**Problem.** Electrons in a GaAs quantum well fill the lowest Landau level (filling 1) at a perpendicular field of 4 T. The ideal-layer result is

$$g(r)=1-e^{-r^2/2l^2},\qquad s(q)=1-e^{-q^2l^2/2},\qquad \frac{E_0}{N}=-\sqrt{\frac{\pi}{8}}\,E_C .$$

(a) Locate the assumption of zero layer thickness. (b) Derive the first correction when it is dropped. (c) Evaluate it.

**Conventions.** $l=\sqrt{\hbar/eB}$, $n=1/2\pi l^2$, $E_C=e^2/(4\pi\varepsilon_0\kappa l)$ and $s(q)=1+n\int(g-1)e^{-i\mathbf q\cdot\mathbf r}d^2r$. The state is one spin-polarised Slater determinant, without mixing of Landau levels or subbands. The dielectric constant $\kappa$ is uniform. A neutralising background with the electrons' mean density profile cancels the direct energy.

**Solution (a).** With $u=x+iy$, the in-plane orbitals are

$$\varphi_m=\frac{u^m e^{-|u|^2/4l^2}}{\sqrt{2\pi l^2(2l^2)^m m!}},\qquad m=0,1,2,\dots$$

Summing the exponential series gives

$$\Big|\sum_m\varphi_m(u)\varphi_m^*(u')\Big|^2=n^2e^{-|u-u'|^2/2l^2}.$$

Exchange subtracts this from $n^2$, which gives $g(r)$; its Fourier transform gives $s(q)$.

In a layer of finite thickness, every orbital carries the same factor $\chi(z)$. With $\zeta=|z-z'|$ averaged over $|\chi(z)|^2|\chi(z')|^2$,

$$\frac{E}{N}=-\frac{E_C}{2l}\langle J(\zeta)\rangle,\qquad J(\zeta)=\int_0^\infty\frac{r\,e^{-r^2/2l^2}}{\sqrt{r^2+\zeta^2}}\,dr .$$

The assumption enters here, in the Coulomb distance: it sets $\zeta=0$. Then $J(0)=l\sqrt{\pi/2}$, and $E_0/N=-\sqrt{\pi/8}\,E_C=-0.627\,E_C$. The in-plane $g(r)$ and $s(q)$ do not depend on $\chi$.

**Solution (b).** Substitute $\sqrt{r^2+\zeta^2}=\zeta+t$:

$$J(\zeta)=\int_0^\infty e^{-t^2/2l^2}e^{-t\zeta/l^2}dt
=l\sqrt{\frac{\pi}{2}}-\zeta+\sqrt{\frac{\pi}{8}}\,\frac{\zeta^2}{l}-\dots$$

The first correction is therefore positive and weakens the exchange binding:

$$\boxed{\frac{\Delta E_1}{N}=E_C\,\frac{\langle\zeta\rangle}{2l}}$$

For a hard-wall well of width $w$, $|\chi|^2=(2/w)\sin^2(\pi z/w)$. Its cumulative distribution is $C(z)=z/w-\sin(2\pi z/w)/2\pi$. Since $\zeta$ is the length of the interval between $z$ and $z'$,

$$\langle\zeta\rangle=2\int_0^w C(1-C)\,dz=w\left(\frac13-\frac{5}{4\pi^2}\right).$$

**Solution (c).** Take the compiled static value $\kappa=12.87$ (300 K; Rakita 2019) and an assumed hard-wall width $w=10$ nm.

| Quantity | Value |
|---|---|
| $l$ | 12.8 nm |
| $E_C$ | 8.72 meV |
| $E_0/N$ | −5.47 meV |
| $\langle\zeta\rangle$ | 2.07 nm |
| $\Delta E_1/N$ | 0.703 meV |

In this model the first correction is 12.9 % of $|E_0|/N$.

**Check on the truncation.** For $a\ge0$, $1-a\le e^{-a}\le1-a+a^2/2$. Applying this with $a=t\zeta/l^2$ bounds the full thickness correction $\Delta E$:

$$\frac{\Delta E_1}{N}-\sqrt{\frac{\pi}{8}}\,\frac{E_C\langle\zeta^2\rangle}{2l^2}\le\frac{\Delta E}{N}\le\frac{\Delta E_1}{N}.$$

Here $\langle\zeta^2\rangle$ is twice the variance of $z$, namely $w^2(1/6-1/\pi^2)$. The bounds are 0.594 meV and 0.703 meV. Numerical averaging of $J(\zeta)$ gives $\Delta E/N=0.609$ meV, between them. The exchange energy per electron in the model well is thus −4.86 meV.

How well does the first correction hold as the well widens? The full thickness correction is plotted against $w$ between its two bounds, with the field fixed at 4 T and $\kappa=12.87$. It approaches the straight line of $\Delta E_1/N$ in narrow wells and falls increasingly below it in wider ones, while staying above the lower bound.

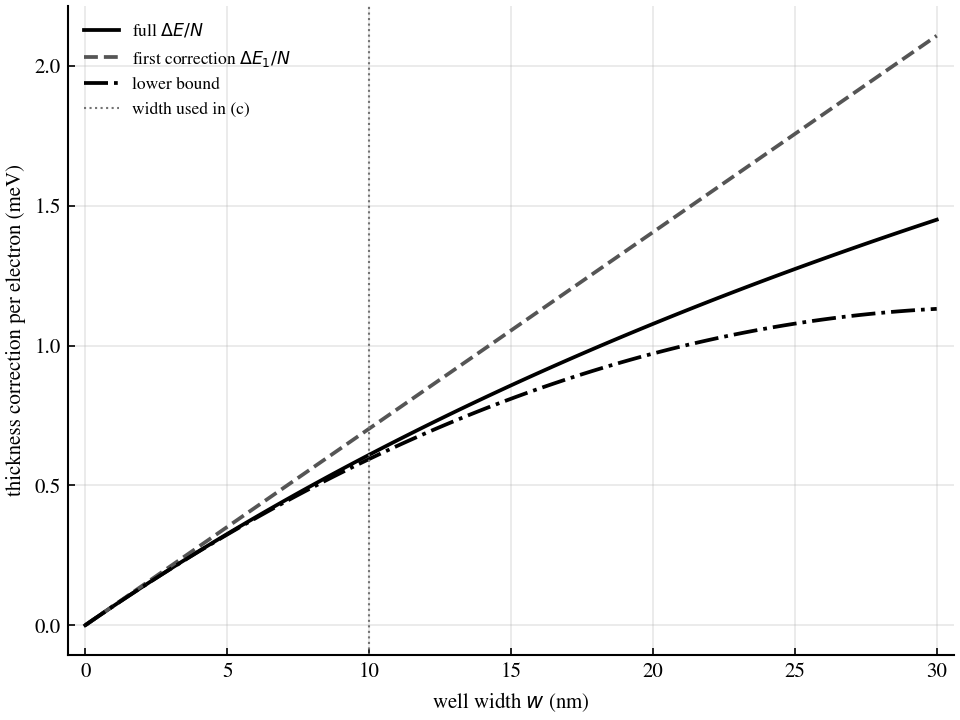

